RETAINING-RING DEPRESSION THAT CANCELS THE EDGE LINE LOAD OF A WAFER

1. Statement

A polishing pad has a spring stiffness k per unit area, a tension-like surface stiffness T and a decay length L = √(T/k). A rigid wafer sunk into it by w₀ bears the pressure p₀ = kw₀ on its face. Without a retaining ring it also bears a concentrated load along its edge, of size per unit length

F₀ = w₀√(Tk) = p₀L.  (1)

A flat ring that stands across a gap g and sinks the pad by wᵣ changes this line load to

F = √(Tk) (w₀ cosh γ − wᵣ)/sinh γ,  with γ = g/L,  (2)

in the range w₀/cosh γ ≤ wᵣ ≤ w₀ cosh γ. The line load vanishes when

wᵣ = w₀ cosh(g/L).  (3)

This state is called balanced: the pressure on the wafer is p₀ right up to its edge. A ring deeper than this draws the pad away from the wafer and leaves an unloaded strip along the edge, of width

a = L arcosh(wᵣ/w₀) − g.  (4)

These results rest on four premises.

• The pad is linear, static and frictionless, and its slopes are small. Its depression w is measured downward from the unloaded surface. The springs k (force per volume) represent the soft lower layer of a stacked pad and T (force per length) represents the hard upper layer. There is no bending stiffness, so the stored energy per unit area is ½kw² + ½Tw′², where w′ = dw/dx.

• Wafer and ring are rigid, flat, sharp-edged and parallel to the unloaded pad. No elastic constant of the wafer enters.

• Both bodies push on the pad and cannot pull. Beneath either body, w is at least the depth of that body, and the pressure is zero wherever w is greater.

• The edge is straight. The wafer occupies x < 0, the gap 0 < x < g and the ring g < x < g + b, with free pad beyond. Section 6 replaces this premise by a circular edge.

2. Reference case and question

A silicon wafer of diameter 300 mm is polished at p₀ = 20 kPa inside a ring with a gap g = 0.5 mm. The hard stacked pad and the ring form a model system with the assumed parameters k = 1 MPa/mm, T = 1000 N/m and b = 20 mm. All numerical results below belong to this model.

The decay length is L = 1 mm, so γ = 0.500. The wafer sinks by w₀ = 20.00 µm. Equation (3) calls for a ring depth wᵣ = 22.55 µm, which puts the ring face 2.55 µm below the wafer face.

Question. Starting from this balanced state, one of the quantities wᵣ, g, p₀, T and k is changed and the others are held. Does the wafer edge acquire a line load or lose contact, and by how much? What happens if the ring is held at constant load instead of constant depth, if it is removed, or if the wafer is smaller?

Holding p₀ means that the force on the wafer is adjusted to keep that pressure on the part of its face in contact. The steps are δ = 1 µm in ring depth, Δg = ±0.1 mm in gap, and a fraction ε = 10 % in p₀, T or k.

3. Answer

One signed length decides the outcome:

s = L (cosh γ − wᵣ/w₀)/sinh γ.  (5)

For positive s, within the range of Eq. (2), the edge carries F = p₀s, the load of a strip of wafer face of width s. For negative s the edge loses contact, and a ≈ −s to first order. Small changes from balance give the first-order value

s₁ = Δg + L coth γ (Δp₀/p₀ − Δwᵣ/wᵣ) − (g/2) ΔT/T − (L coth γ − g/2) Δk/k,  (6)

with all coefficients taken in the reference state. There L coth γ = 2.16 mm and g/2 = 0.250 mm.

The table gives s₁ and the result of the full formulas. The estimate for change 8 comes from Eq. (14).

Change | s₁ (µm) | Effect at the wafer edge | Full result
1. Ring raised by δ | +96.0 | line load | F = 1.92 N/m
2. Ring lowered by δ | −96.0 | lift-off | a = 87.5 µm
3. Gap widened | +100 | line load | F = 1.82 N/m
4. Gap narrowed | −100 | lift-off | a = 100 µm
5. p₀ raised by ε | +216 | line load | F = 4.33 N/m
6. T raised by ε | −25 | lift-off | a = 24.4 µm
7. k raised by ε, ring depth held | −191 | lift-off | a = 149 µm
8. k raised by ε, ring load held | +18.2 | line load | F = 0.338 N/m
9. Ring removed | not defined | line load | F = 20 N/m

Reducing the wafer diameter to 200 mm reduces the balancing ring depth by 1.42 nm.

4. Proof

Pad equation. Variation of the stored energy gives the downward pressure that holds a profile w(x):

p = kw − Tw″.  (7)

Where the pad lies against a flat face, w″ = 0 and p = kw. Where it is free, p = 0 and w″ = w/L². Integrating Eq. (7) across a kink, with x− and x+ just to its left and right, gives a concentrated load

line load = T [w′(x−) − w′(x+)].  (8)

Because the bodies cannot pull, this load must not be negative.

Two solutions w₁ and w₂ for the same wafer and ring depths coincide. Their difference η = w₁ − w₂ vanishes far from the edge, so Eq. (7) and an integration by parts give

∫(kη² + Tη′²) dx = ∫η (p₁ − p₂) dx.

Where p₁ acts, the first profile touches a body and η ≤ 0. Where p₂ acts, η ≥ 0. The right side is therefore not positive, which forces η = 0. It suffices to construct one profile that meets all the conditions.

No ring. Outside the wafer the decaying solution is w = w₀ exp(−x/L). The slope jumps from zero to −w₀/L at the edge, and Eq. (8) gives F₀ = Tw₀/L. Since T/L = √(Tk) = kL, this is Eq. (1).

Both edges in contact. The free profile that joins w₀ at x = 0 to wᵣ at x = g is

w = [w₀ sinh((g − x)/L) + wᵣ sinh(x/L)]/sinh γ.  (9)

Its slope at the wafer edge is (wᵣ − w₀ cosh γ)/(L sinh γ), while the slope under the wafer is zero. Equation (8) then gives Eq. (2), and F = 0 gives Eq. (3). Applied to the inner and outer edges of the ring, Eq. (8) gives the line loads

G₁ = √(Tk) (wᵣ cosh γ − w₀)/sinh γ,  G₂ = √(Tk) wᵣ.  (10)

The conditions G₁ ≥ 0 and F ≥ 0 are the lower and upper bounds of the range stated with Eq. (2).

At balance, Eq. (9) reduces to w = w₀ cosh(x/L), called the balanced curve below. The pad leaves the wafer horizontally. In the gap its springs push upward with nothing pressing from above, so the surface must curve toward greater depth to hold them. The ring cancels the edge load when its inner corner lies on this curve. The steepest slope of the balanced state is at the outer edge of the ring, where its magnitude is wᵣ/L = 0.0226.

Lift-off. For wᵣ > w₀ cosh γ, Eq. (2) would require the wafer to pull, so contact ends at some x = −a instead. Just outside that point the slope cannot be negative, for the pad would enter the wafer. It cannot be positive, for the load (8) would be negative. The slope is thus zero, and

w = w₀ cosh((x + a)/L)  for −a < x < g.

This profile clears the wafer, and the condition w(g) = wᵣ gives Eq. (4).

Ring under a given load. Let pᵣ be the force on the ring per unit length divided by b. The ring is supported by its face and its two edges:

pᵣb = kwᵣb + G₁ + G₂.  (11)

At balance G₁ = F₀ sinh γ and G₂ = F₀ cosh γ, so the balancing ring pressure is p₀P, with

P = cosh γ + (L/b) exp γ.  (12)

In the reference case P = 1.21 and pᵣ = 24.2 kPa. By Eqs. (10) and (11), pᵣb is linear in wᵣ with slope k(b + L + L coth γ). Using this to eliminate wᵣ from Eq. (2) gives, in the same range,

F = bL (p₀P − pᵣ)/(b sinh γ + L exp γ).  (13)

Response rule. With √(Tk) = kL and p₀ = kw₀, Eq. (2) reads F = p₀s. On the lift-off side, Eqs. (4) and (5) combine to

cosh(γ + a/L) − cosh γ = −(s/L) sinh γ.

Expansion of the left side gives a ≈ −s. Because cosh is convex, the full width a is smaller than −s.

The bracket in Eq. (5) vanishes at balance, so the variation of its prefactor drops out at first order:

s₁ = Δg − g ΔL/L + L coth γ (Δw₀/w₀ − Δwᵣ/wᵣ).

Inserting ΔL/L = ½(ΔT/T − Δk/k) and Δw₀/w₀ = Δp₀/p₀ − Δk/k gives Eq. (6).

5. The changes one by one

A subscript n marks a value after the change. Unmarked symbols keep their reference values.

Change 1: the ring is raised

Reasoning. The ring corner now lies above the balanced curve. The pad must rise as it leaves the wafer, which puts a kink at the edge and presses on it. The load is proportional to δ, and Eq. (6) gives s₁ = Lδ/(w₀ sinh γ) = 96.0 µm.

Calculation. Equation (2) is linear in wᵣ, so the full result equals the estimate p₀s₁:

F = √(Tk) δ/sinh γ = 1.92 N/m.

This is 9.60 % of the load without a ring. The factor 1/sinh γ shows that a narrower gap makes the load more sensitive to an error in ring depth. If the ring is raised until it is flush with the wafer face, wᵣ = w₀ and Eq. (2) gives F = F₀ tanh(γ/2) = 4.90 N/m.

Change 2: the ring is lowered

Reasoning. The ring corner lies below the balanced curve. The wafer cannot hold the pad up, so the whole curve slides inward under the wafer until it passes through the corner. The slope of the curve at the ring is (w₀/L) sinh γ, and δ divided by this slope estimates the shift as 96.0 µm.

Calculation. Equation (4) gives

a = L arcosh(cosh γ + δ/w₀) − g = 87.5 µm.

The width is smaller than the estimate because the curve steepens with distance. Equal errors of opposite sign thus have different effects: a shallow ring concentrates force on the edge, and a deep ring removes the pressure from a strip.

The ring depth wᵣ increases in the figure from the flush position w₀ = 20.00 µm, at fixed p₀ = 20 kPa and L = 1 mm, with the line load plotted upward as F/p₀ and the lift-off width downward as −a. For the reference gap the curve crosses zero at wᵣ = 22.55 µm; it coincides with the estimate s₁ on the loaded side and bends away from it on the lift-off side, where a is smaller than −s₁. The curves for gaps of 0.4 mm and 0.6 mm show that a narrower gap balances at a shallower ring and makes the load more sensitive to the depth.

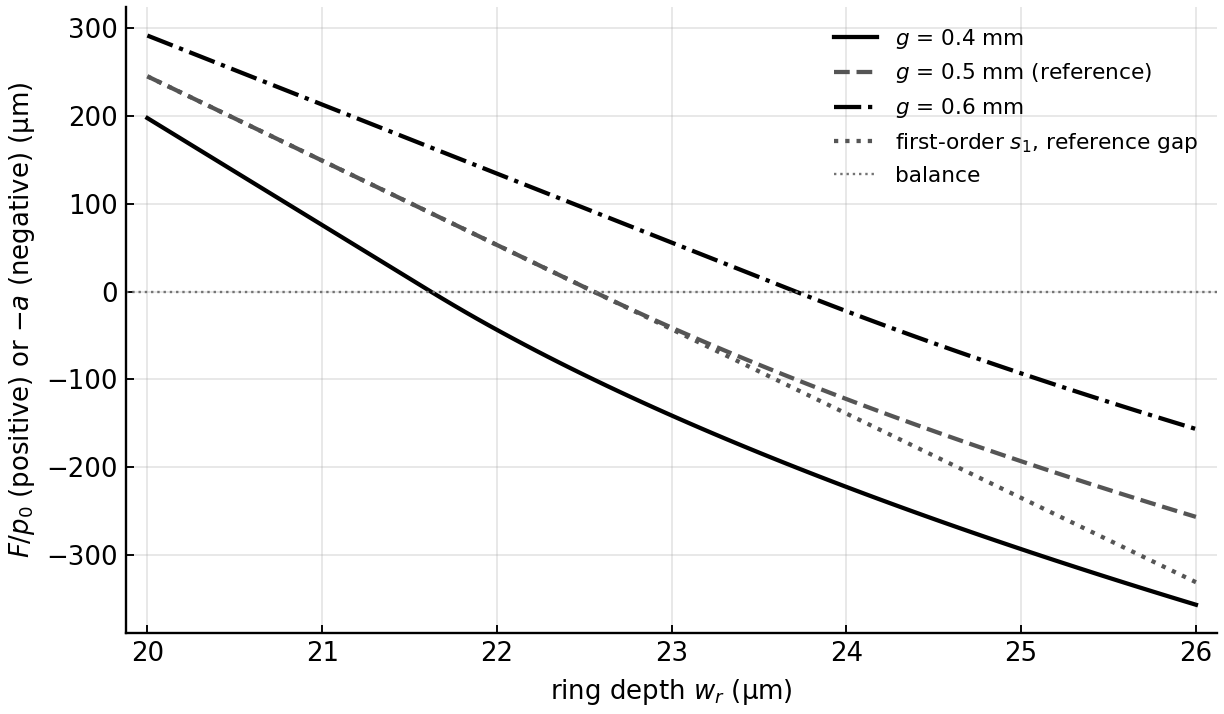

Change 3: the gap is widened

Reasoning. The balanced curve deepens with distance, so a ring moved outward at fixed depth is too shallow. By Eq. (6) the edge takes up the load of a strip as wide as the added gap: F ≈ p₀Δg = 2 N/m.

Calculation. With γₙ = (g + Δg)/L = 0.600, Eq. (2) gives

F = F₀ (cosh γₙ − cosh γ)/sinh γₙ = 1.82 N/m.

This is below the estimate, since cosh γₙ − cosh γ < (γₙ − γ) sinh γₙ. As the gap grows without bound, F tends to F₀ and the ring ceases to shield the edge. For the widened gap, balance is restored at a ring depth of 23.71 µm.

Change 4: the gap is narrowed

Reasoning. The depths w₀ and wᵣ and the length L are unchanged, so the pad needs the same distance g to descend from a horizontal start to the ring. The starting point moves inward together with the ring, and the strip should be as wide as the gap that was taken away.

Calculation. Since arcosh(wᵣ/w₀) = γ, Eq. (4) gives a = g − gₙ = 100 µm, equal to the estimate. Balance is restored at a ring depth of 21.62 µm.

Change 5: the wafer pressure is raised

Reasoning. The wafer sinks further and the balanced curve deepens in proportion, while the ring stays where it was. The ring is therefore too shallow and the edge is loaded. Equation (6) gives s₁ = εL coth γ = 216 µm.

Calculation. Replacing w₀ by (1 + ε)w₀ in Eq. (2) gives

F = εF₀ coth γ = 4.33 N/m.

The inner edge of the ring stays in contact as long as 1 + ε ≤ cosh²γ = 1.27, which is met here. Without a ring, the same pressure step would add εF₀ = 2 N/m. A ring at fixed depth thus cancels the edge load at one pressure but multiplies its rate of increase by coth γ = 2.16. Raising wᵣ by the same fraction as p₀ preserves the balance, because Eq. (3) fixes the ratio of the two depths.

Change 6: the upper layer is stiffened

Reasoning. A larger T lengthens L and leaves w₀ unchanged. The balanced curve deepens more slowly, so the ring is now too deep and the edge lifts off. The horizontal scale of the curve grows by the fraction ε/2, which gives a ≈ εg/2 = 25 µm.

Calculation. With Lₙ = L√(1 + ε) and wᵣ/w₀ unchanged, Eq. (4) gives

a = g [√(1 + ε) − 1] = 24.4 µm.

Balance is restored at a ring depth of 22.32 µm. Without a ring the same change acts in the opposite sense: by Eq. (1) it raises the edge load to 21.0 N/m.

Change 7: the springs are stiffened at fixed ring depth

Reasoning. Two effects compete. The decay length shortens, which calls for a deeper ring and contributes +εg/2 to s₁. At fixed pressure the wafer also rides higher, which calls for a shallower ring and contributes −εL coth γ. The second effect is the larger when γ tanh γ < 2, that is, for γ below 2.07. The reference case satisfies this, so the edge lifts off, with a ≈ 191 µm. For a gap wider than 2.07 mm, a small stiffening of the springs would instead load the edge.

Calculation. The new values are Lₙ = L/√(1 + ε) = 0.953 mm and a wafer depth w₀/(1 + ε) = 18.18 µm. Equation (4) gives

a = Lₙ arcosh[(1 + ε) cosh γ] − g = 149 µm.

The sign is as predicted, and the width is 78 % of the first-order estimate.

Change 8: the springs are stiffened at fixed ring load

Reasoning. Now the ring rides higher along with the wafer. If its face carried its whole load, wᵣ/w₀ would stay at pᵣ/p₀, and the second effect of change 7 would be absent. The shortening of L would remain, giving a line load with s ≈ εg/2 = 25 µm. The edges of the ring carry part of its load, however, and their share falls as L shortens. The ratio wᵣ/w₀ therefore rises and offsets part of the effect.

Calculation. Equation (12) gives L dP/dL = (L/b)(1 − γ) exp γ − γ sinh γ. With ΔL/L = −ε/2, Eq. (13) gives to first order

s₁ = (εL/2) [bγ sinh γ − L(1 − γ) exp γ]/(b sinh γ + L exp γ).  (14)

This is 18.2 µm, corresponding to F ≈ 0.363 N/m. For the full result, Eq. (12) is evaluated with Lₙ and γₙ = g/Lₙ. The balancing ring pressure rises from 24.20 kPa to 24.42 kPa while the applied one stays fixed, and Eq. (13) gives F = 0.338 N/m.

By Eq. (11) the depth ratio has risen from 1.128 to 1.131. It lies between 1/cosh γₙ and cosh γₙ = 1.141, so both edges are in contact, as Eq. (13) requires. Changes 7 and 8 alter the pad in the same way and have opposite signs: the outcome depends on whether the depth or the load of the ring is held.

Change 9: the ring is removed

Reasoning. The wafer drags down a band of pad outside itself, of depth about w₀ and width about L. The upward force of the springs in that band passes through the surface layer to the wafer edge, so the load should be of order kw₀L.

Calculation. The integral of kw₀ exp(−x/L) over x > 0 is kw₀L, in agreement with Eq. (1). The edge carries F₀ = 20 N/m, as much as a strip of wafer face 1 mm wide.

6. Change of wafer diameter

Reasoning. For a wafer of radius R in a concentric ring, with r the distance from the centre, the free pad obeys

d²w/dr² + (1/r) dw/dr = w/L².

The slope in a balanced gap is positive, so the second term supplies part of the force that holds the springs down. Less curvature is needed and the profile deepens more slowly than at a straight edge. A smaller wafer therefore needs a shallower ring, by an amount proportional to L/R at first order.

To find the coefficient, put ρ = R/L, ξ = (r − R)/L and w/w₀ = cosh ξ + f(ξ)/ρ. At order 1/ρ the equation becomes d²f/dξ² − f = −sinh ξ, with f and its slope zero at ξ = 0. The solution is f = ½(sinh ξ − ξ cosh ξ), so

wᵣ ≈ w₀ [cosh γ − (γ cosh γ − sinh γ)/(2ρ)].  (15)

This predicts a depth smaller than that of Eq. (3) by 2.85 nm for the 300 mm wafer and by 4.27 nm for a 200 mm wafer.

Calculation. The radial equation is solved by the modified Bessel functions I₀(r/L) and K₀(r/L). Balance requires w = w₀ and dw/dr = 0 at r = R. The relations I₀′ = I₁ and K₀′ = −K₁, together with the Wronskian I₀(ρ)K₁(ρ) + I₁(ρ)K₀(ρ) = 1/ρ, fix both coefficients and give

wᵣ = w₀ρ [K₁(ρ) I₀(ρ + γ) + I₁(ρ) K₀(ρ + γ)].  (16)

For the 300 mm wafer this is smaller than the straight-edge depth by 2.84 nm, which is 0.11 % of the step wᵣ − w₀ between ring face and wafer face. For the 200 mm wafer it is smaller by 4.26 nm. The change of diameter thus reduces the balancing ring depth by 1.42 nm.